# Binary position resolution with one- and two-pixel clusters

## The premises and the claim

**Student:** A binary pixel reports that it fired and nothing about its charge. I don't see how the position error can then fall below that of a uniform distribution over one pitch.

**Lecturer:** The number of pixels that fire carries position information too. Fix the premises first. We measure one coordinate $x$ along a row of pixels of pitch $p$, with borders at $x=jp$ and centres at $x=(j+\tfrac12)p$ for integer $j$. We leave out the ends of the row, so that an average over tracks is an average over one period.

1. Tracks cross the sensor at normal incidence and are uniformly distributed in $x$.
2. A track within $s/2$ of a border fires the two pixels that share that border. Any other track fires the one pixel it crosses. So $s$ is the full width of a strip centred on the border. It is the same for every track, and $0\le s\le p$.
3. The reported position $\hat x$ is the mean of the centres of the fired pixels: the pixel centre for a one-pixel cluster, the border for a two-pixel cluster.

The residual is $r=\hat x-x$, and the resolution $\sigma$ is its root mean square over all tracks. The claim is

$$\sigma^2=\frac{s^3+(p-s)^3}{12\,p}. \tag{1}$$

**Student:** That gives $p^2/12$ at $s=0$, which is my uniform distribution. But it gives $p^2/12$ again at $s=p$, where every track shares its charge. Why should the gain disappear?

**Lecturer:** At $s=p$ the fired pair tells you between which two pixel centres the track passed, and that is again an interval of length $p$. The gain comes from having both cluster sizes, because each pitch then holds two distinguishable intervals. We will derive (1) first from those intervals, and then from the harmonics of the residual.

## First derivation: sorting tracks by what fires

**Lecturer:** Call the set of positions that produce one given pattern of fired pixels a cell. Take the period from $-s/2$ to $p-s/2$. It holds two cells. The two-pixel cell runs from $-s/2$ to $s/2$, with length $s$ and midpoint $0$. The one-pixel cell runs from $s/2$ to $p-s/2$, with length $p-s$ and midpoint $p/2$. By premise 3 we report the midpoint in both cases.

**Student:** For a one-pixel cluster I would have used the whole pixel. The track could be anywhere in the pixel that fired.

**Lecturer:** Had it been within $s/2$ of either border, a neighbour would have fired as well. The two silent neighbours remove $s/2$ from each end.

Now take any cell, of length $L$ and midpoint $m$. A uniform distribution restricted to an interval is uniform on that interval, so $t=x-m$ has density $1/L$ between $-L/2$ and $L/2$. Suppose we report $m+\delta$ for this cell. The residual is $\delta-t$, and its mean square within the cell is

$$\frac1L\int_{-L/2}^{L/2}(\delta-t)^2\,dt=\frac{L^2}{12}+\delta^2. \tag{2}$$

The cross term vanishes because $t$ averages to zero. With $\delta=0$, each cell has zero mean residual, and the two mean squares are

$$\sigma_1^2=\frac{(p-s)^2}{12},\qquad \sigma_2^2=\frac{s^2}{12}$$

for one-pixel and two-pixel clusters respectively.

**Student:** Then I would make the strip very narrow. As $s$ goes to zero, $\sigma_2$ goes to zero with it.

**Lecturer:** So does the fraction of tracks that hit the strip. By premise 1 the probability of each cluster size is the length of its cell divided by the pitch:

$$P_1=\frac{p-s}{p},\qquad P_2=\frac{s}{p}.$$

The law of total expectation says that the overall mean square is the sum of the conditional mean squares, each weighted by its probability. Hence

$$\sigma^2=P_1\sigma_1^2+P_2\sigma_2^2=\frac{p-s}{p}\,\frac{(p-s)^2}{12}+\frac{s}{p}\,\frac{s^2}{12}=\frac{s^3+(p-s)^3}{12\,p}.$$

That is (1). In each cube, two powers of the length come from the spread within the cell and one from the chance of landing in it.

**Student:** The variance of a mixture also has a term for the spread between the means of its parts. You have dropped it.

**Lecturer:** The quantity being mixed is the residual, and its mean is zero in both cells, so that term is zero. For the same reason the overall mean residual is zero, and $\sigma^2$ is the variance of $r$ as well as its mean square.

To find the minimum, expand $s^3+(p-s)^3=p\,(p^2-3ps+3s^2)$ and complete the square:

$$\sigma^2=\frac{p^2-3ps+3s^2}{12}=\frac{p^2}{48}+\frac14\left(s-\frac p2\right)^2. \tag{3}$$

The resolution falls from $p/\sqrt{12}$ at $s=0$ to its minimum $p/\sqrt{48}$ at $s=p/2$, and rises symmetrically back to $p/\sqrt{12}$ at $s=p$. At the minimum both cells have length $p/2$, and the error is half that of a row without sharing.

**Student:** You chose the rule in premise 3. A cleverer rule might beat $p/\sqrt{48}$.

**Lecturer:** A rule that assigns a position to each fired pattern amounts to a choice of $\delta$ for each cell. By (2), any nonzero choice adds $\delta^2$, weighted by the probability of that cell. Under premises 1 and 2, no such rule has a smaller mean square error than the midpoint rule.

## Second derivation: harmonics of the residual

**Student:** The whole argument rests on your conditional probabilities. I want to see the result without sorting the tracks into classes.

**Lecturer:** Then treat the row as a device with input $x$ and output $\hat x(x)$. The output is a staircase. For $0<s<p$, on the period from $-p/2$ to $p/2$, it is

$$\hat x(x)=\begin{cases}-p/2, & -p/2<x<-s/2,\\ 0, & -s/2<x<s/2,\\ p/2, & s/2<x<p/2.\end{cases}$$

Moving the track by $p$ moves the output by $p$, so $r(x)=\hat x(x)-x$ has period $p$. It has slope $-1$ between the steps, and it jumps upward by $p/2$ at $x=-s/2$ and at $x=s/2$. It is also odd in $x$, so its Fourier series has no constant term and no cosines:

$$r(x)=\sum_{n=1}^{\infty}b_n\sin k_nx,\qquad k_n=\frac{2\pi n}{p},\qquad b_n=\frac2p\int_{-p/2}^{p/2}r(x)\sin k_nx\,dx.$$

Integrate by parts on each smooth piece. The boundary terms at $\pm p/2$ cancel by periodicity. At a jump of height $J_i$ at $x_i$, the boundary terms of the two adjoining pieces combine to $J_i\cos(k_nx_i)/k_n$. Therefore

$$b_n=\frac{2}{p\,k_n}\left[\int_{-p/2}^{p/2}(-1)\cos k_nx\,dx+\sum_i J_i\cos k_nx_i\right].$$

The integral covers whole periods of the cosine and vanishes. The two jumps contribute $p\cos(k_ns/2)$ together. With the abbreviation $f=s/p$,

$$b_n=\frac{p}{\pi n}\cos(\pi nf). \tag{4}$$

At $s=0$ and at $s=p$ the two jumps merge into one of height $p$, and the same calculation gives (4) there too. So sharing multiplies each harmonic of the unshared sawtooth, of amplitude $p/(\pi n)$, by the factor $\cos(\pi nf)$.

**Student:** Your function is discontinuous, so the series cannot converge uniformly. How can you square it and average?

**Lecturer:** Parseval's theorem needs the function to be square-integrable over a period, and $r$ is bounded. By premise 1 the average over tracks is the plain average over a period. In that average, products of different sines give zero and each squared sine gives $1/2$. Thus

$$\sigma^2=\frac12\sum_{n=1}^{\infty}b_n^2=\frac{p^2}{2\pi^2}\sum_{n=1}^{\infty}\frac{\cos^2(\pi nf)}{n^2}. \tag{5}$$

With $\cos^2\theta=(1+\cos2\theta)/2$ this becomes

$$\sigma^2=\frac{p^2}{4\pi^2}\left[\sum_{n=1}^{\infty}\frac1{n^2}+\sum_{n=1}^{\infty}\frac{\cos(2\pi nf)}{n^2}\right]. \tag{6}$$

**Student:** If you now evaluate those sums by comparing with (1), the argument is circular.

**Lecturer:** We get them from a separate expansion. Take the polynomial $B(u)=u^2-u+\tfrac16$ on $0\le u\le1$. Its mean is $\tfrac13-\tfrac12+\tfrac16=0$. It is symmetric about $u=\tfrac12$, so its sine coefficients vanish. For the cosine coefficients, integrate by parts twice. The first boundary term vanishes with the sine, and the last integral vanishes because $B''$ is constant. What remains is

$$2\int_0^1B(u)\cos(2\pi nu)\,du=\frac{2\,[B'(1)-B'(0)]}{(2\pi n)^2}=\frac{1}{\pi^2n^2}.$$

Since $B(0)=B(1)$, the periodic extension of $B$ is continuous and piecewise smooth, and by Dirichlet's theorem its Fourier series converges to it at every point. So

$$\sum_{n=1}^{\infty}\frac{\cos(2\pi nu)}{n^2}=\pi^2\left(u^2-u+\frac16\right),\qquad 0\le u\le1. \tag{7}$$

Setting $u=0$ gives $\pi^2/6$ for the first sum in (6), and setting $u=f$ gives the second. Then

$$\sigma^2=\frac{p^2}{4}\left(\frac13-f+f^2\right)=\frac{p^2}{12}\left[f^3+(1-f)^3\right],$$

which is (1) once $f=s/p$ is put back. We used neither the probability of a cell nor the variance within one.

**Student:** Then what singles out $s=p/2$ in this picture? There are no cells to make equal.

**Lecturer:** At $f=\tfrac12$ the factor $\cos(\pi n/2)$ removes every odd harmonic and leaves the magnitude of every even one unchanged. The residual then has period $p/2$. The sum of $1/n^2$ over even $n$ is a quarter of the full sum, namely $\pi^2/24$, so (5) gives

$$\sigma^2=\frac{p^2}{2\pi^2}\cdot\frac{\pi^2}{24}=\frac{p^2}{48}.$$

**Student:** But the even harmonics are at their largest there. Moving away from $f=\tfrac12$ would reduce them, so that does not prove a minimum.

**Lecturer:** The proof needs the whole sum. Its closed form has the derivative $p^2(2f-1)/4$ with respect to $f$, which is negative below $f=\tfrac12$ and positive above it. On either side, the odd harmonics gain more than the even ones lose.

## A model pixel of 28 µm pitch

**Student:** So far $s$ is a free parameter. Diffusing charge has a smooth profile, so where would a sharp strip come from?

**Lecturer:** From the threshold. Take a model of a monolithic CMOS sensor with pitch 28 µm and diffusive collection. Assume that the charge reaches the collection plane with a Gaussian profile centred on the track, with an assumed standard deviation $w$ of 5 µm. We read one row, which collects an assumed charge $Q$ of 1000 electrons per track. Each pixel takes the charge arriving within its borders and fires, without noise, when that charge exceeds a threshold $T$.

Integrating the Gaussian over a pixel whose centre is a distance $d$ from the track gives

$$q(d)=\frac Q2\left[\operatorname{erf}\frac{d+p/2}{\sqrt2\,w}-\operatorname{erf}\frac{d-p/2}{\sqrt2\,w}\right]. \tag{8}$$

The derivative is proportional to $e^{-(d+p/2)^2/2w^2}-e^{-(d-p/2)^2/2w^2}$, which is negative for $d>0$. A pixel therefore fires when the track is within a definite reach $R$ of its centre, fixed by $q(R)=T$. The reaches of two neighbours overlap in a strip centred on their border, of width

$$s=2R-p. \tag{9}$$

**Student:** With a high threshold the reaches would not meet, and with a low one three pixels could fire.

**Lecturer:** Those two cases bound the range of premise 2. No track is lost if $R\ge p/2$, and no three-pixel clusters occur if $R\le p$. So we need $q(p)\le T\le q(p/2)$, which in this model means a threshold between 2.56 and 500 electrons.

The best width, $s=p/2$, corresponds to $R=3p/4$. The best threshold is therefore $q(3p/4)$, or 80.8 electrons. Here are the results of (8), (9) and (1) for that threshold and for three assumed ones.

| Threshold (electrons) | $s$ (µm) | Two-pixel fraction $f$ | $\sigma$ (µm) |
|---|---|---|---|
| 400 | 2.53 | 0.0905 | 7.01 |
| 150 | 10.4 | 0.370 | 4.43 |
| 80.8 (best) | 14 | 1/2 | 4.04 |
| 30 | 18.8 | 0.672 | 4.70 |

Without sharing the resolution would be 8.08 µm. Lowering the threshold improves it until half the clusters have two pixels. Lowering it further makes it worse, because the two-pixel cell has become the longer one.

**Student:** Do the two routes agree on those numbers if you skip the closed form?

**Lecturer:** Take the threshold of 150 electrons. On the first route, one-pixel clusters have an error of 5.09 µm and two-pixel clusters one of 2.99 µm. Weighting their squares by 0.630 and 0.370 gives a resolution of 4.431 µm. On the second route, cutting the series (5) after 10 harmonics gives 4.205 µm, and cutting it after 100 gives 4.409 µm. No term is negative, so the partial sums approach the result from below.

Compare the closed form (1) with the series (5) cut after two, ten and a hundred harmonics, plotted against the two-pixel fraction $f$ at the fixed pitch of 28 µm, with our example marked at $f$ = 0.370. The closed form falls from 8.08 µm at $f=0$ to 4.04 µm at $f=\tfrac12$ and rises symmetrically back. The partial sums lie below it at every $f$, and with a hundred harmonics the two routes can hardly be told apart.

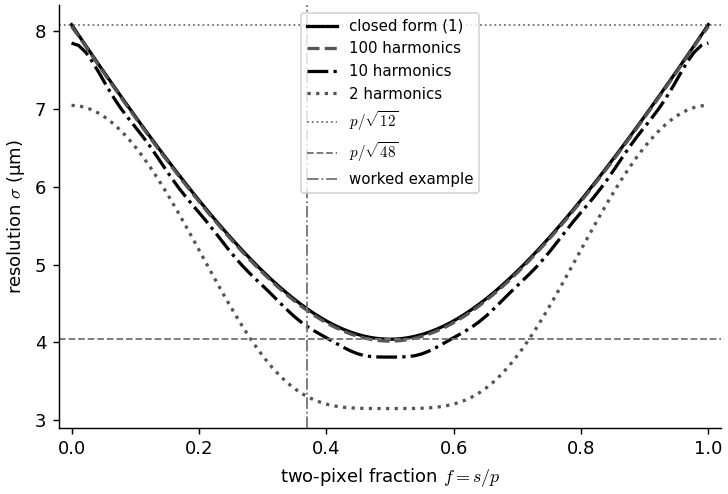

## What each route assumes

**Student:** Both derivations started from the same three premises. Their agreement cannot show that the premises hold.

**Lecturer:** It checks the passage from the premises to (1). The routes use those premises at different steps, and so they extend in different ways.

The first route needs each pattern to come from a single interval. It uses uniform illumination twice, once for the variance $L^2/12$ within a cell and once for the weight of the cell. It does not need periodicity. For any stretch divided into cells of lengths $L_i$, each reported at its midpoint, the same steps give

$$\sigma^2=\frac{\sum_iL_i^3}{12\sum_iL_i}.$$

It also establishes, through (2), that the midpoint is the best report.

The second route needs periodicity, to have a Fourier series, and it takes the reporting rule as given. It needs the positions and heights of the steps, and it uses the centring of the strip to make $r$ odd. Uniform illumination enters once, in Parseval's theorem. In return it gives the error harmonic by harmonic.

**Student:** Then let the illumination be uneven. Which step fails?

**Lecturer:** Take the density $(1+\epsilon\cos k_1x)/p$ with $|\epsilon|\le1$. On the first route, the two-pixel probability becomes $f+(\epsilon/\pi)\sin\pi f$, and the distribution inside a cell is no longer flat. The law of total expectation still holds, but its weights and conditional mean squares must be recomputed.

On the second route, the coefficients (4) stay as they are, since they describe the sensor and not the beam. But the sines are no longer orthogonal under the track average. For instance, $\sin k_1x\,\sin k_2x$ now averages to $\epsilon/4$, so the step to (5) fails.

**Student:** And if a sideways drift displaces every strip by $\Delta$, while I keep the old reporting rule?

**Lecturer:** On the first route each report misses the midpoint of its cell by $\Delta$, and (2) adds $\Delta^2$. On the second route the residual becomes $r(x-\Delta)-\Delta$. The shift changes the phases of the harmonics and leaves their amplitudes, and the new constant term adds $\Delta^2$ in Parseval's theorem. Both routes give (1) plus $\Delta^2$, and adding $\Delta$ to every report restores (1).

**Student:** I still object to a single $s$. If the deposited charge varies from track to track, so does the reach.

**Lecturer:** Both routes assume a fixed $s$, so apply them at each value of $s$ and average afterwards. Let $s$ be independent of $x$ and stay between $0$ and $p$, with mean $\bar s$ and variance $\operatorname{Var}(s)$. Averaging (3) gives

$$\sigma^2=\frac{p^2}{48}+\frac14\left(\bar s-\frac p2\right)^2+\frac14\operatorname{Var}(s). \tag{10}$$

The two-pixel fraction is now $\bar s/p$. If you infer a width from that fraction and put it into (1), you underestimate $\sigma^2$ by $\operatorname{Var}(s)/4$.

In our model, keep the threshold at 150 electrons and assume two equally likely charges, 600 and 1400 electrons. The strip widths are 6.74 µm and 12.4 µm. Their mean, put into (1), gives 4.61 µm, whereas (10) gives 4.82 µm. Since neither of the last two terms in (10) can be negative, reaching $p/\sqrt{48}$ requires both that half the tracks fire two pixels and that the strip width has zero variance.